# Maximum mask width for selective growth: Ga on SiO₂ between GaAs openings

## Problem

A SiO₂ mask on GaAs is patterned into long parallel stripes of width $w$, separated by open GaAs stripes of width $b$. A Ga beam strikes the whole surface. Ga adatoms on the oxide diffuse, desorb, or reach an opening. Growth is selective if no Ga nucleates on the oxide. The task is to find how wide the oxide stripes may be.

### Model and conventions

- $J$ is the number of Ga atoms that land on the mask per area and time and become adatoms. It is uniform over the stripe.
- $n(x)$ is the number of adatoms per area. The coordinate $x$ runs across the stripe, with $x=0$ at its centre and the openings at $x=\pm w/2$. Nothing varies along the stripe.
- An adatom has the diffusion coefficient $D$ and the mean time to desorption $\tau$, both uniform over the oxide.
- The openings are perfect sinks: every adatom that reaches an edge is captured, so $n(\pm w/2)=0$.
- The density is steady. Without islands on the oxide, diffusion to the openings and desorption are the two loss channels.
- Parasitic nucleation begins where $n$ reaches a threshold $n_c$. Selectivity therefore means $n(x)<n_c$ everywhere on the stripe.

The temperature dependences are taken as

$$D=D_0\,e^{-E_d/k_BT},\qquad \tau=\tau_0\,e^{E_v/k_BT},$$

where $E_d$ is the diffusion barrier and $E_v$ the desorption energy.

### Data

| Quantity | Value | Status |
|---|---|---|
| Ga flux $J$ | 6 × 10¹³ cm⁻² s⁻¹ | given |
| Substrate temperature $T$ | 900 K | given |
| Oxide stripe in the layout, $w_s$ | 500 nm | given |
| Opening width $b$ | 200 nm | given |
| Wide test stripe, $w_t$ | 2000 nm | given |
| Diffusion prefactor $D_0$ | 10⁻³ cm²/s | assumed |
| Diffusion barrier $E_d$ | 1.0 eV | assumed |
| Desorption time prefactor $\tau_0$ | 10⁻¹³ s | assumed |
| Desorption energy $E_v$ | 2.3 eV | assumed |
| Nucleation threshold $n_c$ | 10¹³ cm⁻² | assumed |

The threshold $n_c$ is assumed to be the same at all temperatures and fluxes in this problem. Since the kinetic parameters are assumed, the numerical results belong to this model system.

### Questions

1. Derive the adatom density across the stripe and its peak value.
2. Derive the maximum stripe width for selective growth and evaluate it at 900 K.
3. Is the 500 nm stripe selective? To what value may the flux be raised before it ceases to be?
4. What fraction of the Ga landing on this stripe reaches the openings, and by what factor does it raise the Ga supply to an opening?
5. Repeat the width calculation at 870 K and 930 K. Above what temperature is every finite width selective?
6. On the 2000 nm stripe, how wide is the zone beside each opening in which the steady density, calculated without islands, stays below the threshold? Can twice this zone serve as the maximum stripe width?

## Solution

### 1. Density across the stripe

Consider a strip of oxide between $x$ and $x+dx$. Per unit length along the stripe, it gains $J\,dx$ atoms per time from the beam and loses $(n/\tau)\,dx$ by desorption. The diffusion current in the $+x$ direction is $-D\,dn/dx$, so the net gain by diffusion is $D\,(d^2n/dx^2)\,dx$. In the steady state the sum vanishes:

$$D\frac{d^2n}{dx^2}-\frac{n}{\tau}+J=0 .$$

Multiply by $\tau$ and define the diffusion length $l=\sqrt{D\tau}$:

$$l^2\frac{d^2n}{dx^2}-n=-J\tau .$$

A constant density $n=J\tau$ solves this equation. Adding the solutions of the homogeneous equation gives

$$n(x)=J\tau+A\cosh\frac{x}{l}+B\sinh\frac{x}{l}.$$

The two conditions $n(\pm w/2)=0$ fix the constants. Their difference gives $B=0$, and their sum gives $A=-J\tau/\cosh(w/2l)$. Hence

$$n(x)=J\tau\left[1-\frac{\cosh(x/l)}{\cosh(w/2l)}\right].$$

The slope is

$$\frac{dn}{dx}=-\frac{J\tau}{l}\,\frac{\sinh(x/l)}{\cosh(w/2l)} .$$

It is positive for $x<0$ and negative for $x>0$, so the peak lies at the centre:

$$n_{\max}=J\tau\left[1-\operatorname{sech}\frac{w}{2l}\right].$$

The peak rises with $w$ and approaches $J\tau$, the density at which desorption alone balances the beam.

### 2. Maximum stripe width

Write $r=n_c/(J\tau)$. Two cases follow from the peak density.

**Case $r\ge 1$.** For every finite $w$ the peak is below $J\tau$ and therefore below $n_c$. Every finite width is selective.

**Case $r<1$.** The condition $n_{\max}<n_c$ becomes

$$1-\operatorname{sech}\frac{w}{2l}<r
\quad\Longleftrightarrow\quad
\cosh\frac{w}{2l}<\frac{1}{1-r}.$$

The second form uses $1-r>0$. Since $\cosh$ increases for positive arguments, the inequality can be inverted:

$$\boxed{\,w<w_{\max}=2l\,\operatorname{arcosh}\!\left[\frac{1}{1-n_c/(J\tau)}\right],\qquad n_c<J\tau\,}$$

Now insert the data at 900 K, where $k_BT$ = 0.0776 eV.

- Desorption time: $\tau=\tau_0e^{E_v/k_BT}$ = 0.758 s.
- Diffusion coefficient: $D=D_0e^{-E_d/k_BT}$ = 2.51 × 10⁻⁹ cm²/s.
- Diffusion length: $l=\sqrt{D\tau}$ = 4.36 × 10⁻⁵ cm = 436 nm.
- Density limit: $J\tau$ = (6 × 10¹³ cm⁻² s⁻¹) × (0.758 s) = 4.55 × 10¹³ cm⁻².
- Threshold ratio: $r$ = (10¹³ cm⁻²) / (4.55 × 10¹³ cm⁻²) = 0.220.

The ratio is below 1, so the width is limited:

$w_{\max}$ = 2 × (436 nm) × arcosh(1.28) = **641 nm**.

### 3. The layout stripe and its flux limit

For $w_s$ = 500 nm the reduced half-width is

$w_s/2l$ = (500 nm) / (2 × 436 nm) = 0.573.

The peak density is

$n_{\max}$ = (4.55 × 10¹³ cm⁻²) × [1 − sech(0.573)] = 6.56 × 10¹² cm⁻².

This is below the threshold of 10¹³ cm⁻², so the stripe is selective, in agreement with $w_s<w_{\max}$.

At fixed temperature, $D$, $\tau$ and $l$ do not change with flux, and the peak density is proportional to $J$. Setting it equal to $n_c$ gives the flux limit for a stripe of given width:

$$J_{\max}=\frac{n_c}{\tau\,[1-\operatorname{sech}(w_s/2l)]}.$$

With the data, $J_{\max}$ = 9.15 × 10¹³ cm⁻² s⁻¹. The flux may be raised by a factor of up to 1.52, with the limit itself excluded.

### 4. Ga delivered to the openings

The current that leaves the stripe through its right edge, per unit edge length, is

$$-D\left.\frac{dn}{dx}\right|_{w/2}=\frac{DJ\tau}{l}\tanh\frac{w}{2l}=Jl\tanh\frac{w}{2l}.$$

By symmetry the left edge carries the same current. The beam supplies $Jw$ per unit length of stripe, so the fraction that reaches the openings is

$$f=\frac{2l}{w}\tanh\frac{w}{2l}.$$

For the layout stripe, $f$ = 0.903. The remaining fraction, 0.0967, desorbs.

Each opening lies between two such stripes and receives one edge current from each. Let the same flux $J$ land directly on the opening, and let all the Ga that arrives there stay. Relative to direct impingement, the supply is then multiplied by

$$M=\frac{Jb+2Jl\tanh(w_s/2l)}{Jb}=1+\frac{w_s}{b}f .$$

With $w_s/b$ = (500 nm)/(200 nm) = 2.50, this gives $M$ = 3.26. The mask width thus sets both selectivity and the Ga supply per area of opening.

### 5. Effect of temperature

The same formulas, evaluated at three temperatures with the same flux and threshold, give:

| $T$ (K) | $\tau$ (s) | $D$ (cm²/s) | $l$ (nm) | $J\tau$ (cm⁻²) | $w_{\max}$ (nm) |
|---|---|---|---|---|---|
| 870 | 2.11 | 1.61 × 10⁻⁹ | 583 | 1.26 × 10¹⁴ | 480 |
| 900 | 0.758 | 2.51 × 10⁻⁹ | 436 | 4.55 × 10¹³ | 641 |
| 930 | 0.291 | 3.81 × 10⁻⁹ | 333 | 1.75 × 10¹³ | 995 |

The diffusion length falls on heating, yet the permitted width grows. At 870 K the 500 nm stripe is too wide, although the diffusion length is longer there than at 900 K.

To see why, let $u_c=w_{\max}/2l$, so that $r=1-\operatorname{sech}u_c$. Since $l^2=D\tau=Dn_c/(Jr)$,

$$w_{\max}^2=4l^2u_c^2=\frac{4Dn_c}{J}\,G(u_c),\qquad
G(u)=\frac{u^2}{1-\operatorname{sech}u}.$$

The derivative of $G$ is

$$G'(u)=\frac{u\cosh u\,\left[2(\cosh u-1)-u\tanh u\right]}{(\cosh u-1)^2}.$$

For $u>0$ the bracket is positive, because

$$2(\cosh u-1)=4\sinh^2\frac{u}{2}>u^2>u\tanh u .$$

So $G$ increases with $u$. At fixed $D$, $J$ and $n_c$, a shorter $\tau$ raises $r$, hence $u_c$, hence $w_{\max}$. Heating raises $D$ and shortens $\tau$, and both changes widen the selective range. A longer diffusion length helps if it comes from a larger $D$. It hurts if it comes from a longer $\tau$, because the adatoms then accumulate.

The same expression yields a design rule. As $u\to0$, $1-\operatorname{sech}u\to u^2/2$ to leading order, so $G\to2$. Because $G$ increases from this value,

$$w_{\max}>w_0=\sqrt{\frac{8Dn_c}{J}} .$$

A stripe no wider than $w_0$ is selective whatever the desorption time. At 900 K,

$w_0$ = [8 × (2.51 × 10⁻⁹ cm²/s) × (10¹³ cm⁻²) / (6 × 10¹³ cm⁻² s⁻¹)]$^{1/2}$ = 5.79 × 10⁻⁵ cm = 579 nm.

The width limit disappears when $J\tau$ has fallen to $n_c$. Setting $J\tau_0e^{E_v/k_BT^*}=n_c$ and solving for the temperature gives

$$T^*=\frac{E_v}{k_B\ln\left[n_c/(J\tau_0)\right]} .$$

The argument of the logarithm is dimensionless: $n_c/(J\tau_0)$ = 1.67 × 10¹². The result is $T^*$ = **948.4 K**. At and above this temperature every finite stripe width is selective in the model.

The maximum stripe width $w_{\max}$ is compared with the always-safe width $w_0$ and the diffusion length $l$ at temperatures below $T^*$, for a fixed flux of 6 × 10¹³ cm⁻² s⁻¹ and a fixed threshold of 10¹³ cm⁻². On heating, $l$ falls while $w_{\max}$ grows, steeply so near $T^*$. Towards low temperature $w_{\max}$ approaches $w_0$ from above.

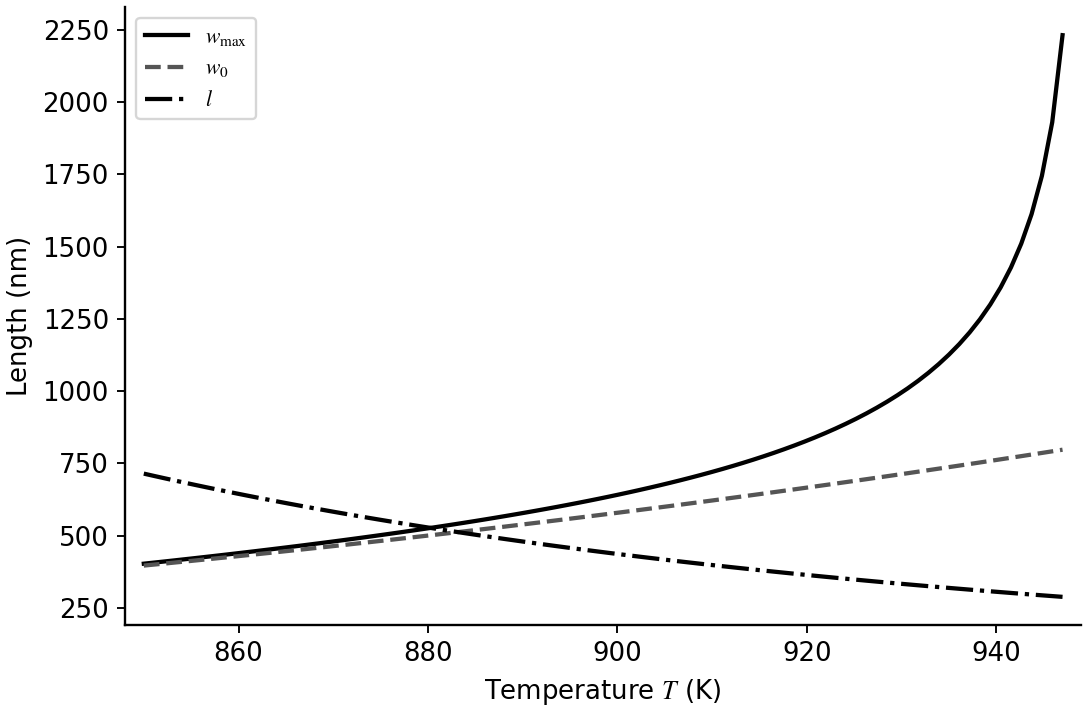

### 6. The clear zone on a wide stripe

The 2000 nm stripe exceeds $w_{\max}$ at 900 K. The steady profile from step 1, calculated without islands as further sinks, shows where the threshold is exceeded. Setting $n(x_c)=n_c$ gives

$$\cosh\frac{x_c}{l}=(1-r)\cosh\frac{w_t}{2l},$$

and the clear zone beside each opening has the width

$$d=\frac{w_t}{2}-x_c=\frac{w_t}{2}-l\,\operatorname{arcosh}\!\left[(1-r)\cosh\frac{w_t}{2l}\right].$$

Numerically, $x_c$ = 889 nm and

$d$ = (1000 nm) − (889 nm) = **111 nm**.

Twice this zone is 223 nm, which is less than $w_{\max}$ = 641 nm. It is therefore a safe width here, but not the maximum.

The difference follows from the number of sinks that act on an adatom. At a fixed distance $s$ from one edge, letting $w\to\infty$ turns the profile into

$$n(s)=J\tau\left(1-e^{-s/l}\right),$$

which describes a single sink. Its clear zone is

$$d_\infty=l\ln\frac{1}{1-r},$$

or 108 nm with the present data. On a finite stripe, both openings drain the centre. With $z=1/(1-r)>1$,

$$\operatorname{arcosh}z=\ln\left(z+\sqrt{z^2-1}\right)>\ln z,$$

so $w_{\max}>2d_\infty$ for every $0<r<1$. Within the model, the steady single-edge zone $d_\infty$ and the stripe limit at the same temperature and flux are related: since $1/(1-r)=e^{d_\infty/l}$,

$$w_{\max}=2l\,\operatorname{arcosh}\!\left(e^{d_\infty/l}\right).$$

## Results

| Quantity | Model result |
|---|---|
| Maximum stripe width at 900 K | 641 nm |
| Flux limit for the 500 nm stripe at 900 K | 9.15 × 10¹³ cm⁻² s⁻¹ |
| Fraction of mask Ga reaching the openings | 0.903 |
| Ga supply to an opening, relative to direct flux | 3.26 |
| Maximum stripe width at 870 K | 480 nm |
| Maximum stripe width at 930 K | 995 nm |
| Temperature at which the width limit disappears | 948.4 K |
| Clear zone on the 2000 nm stripe at 900 K | 111 nm |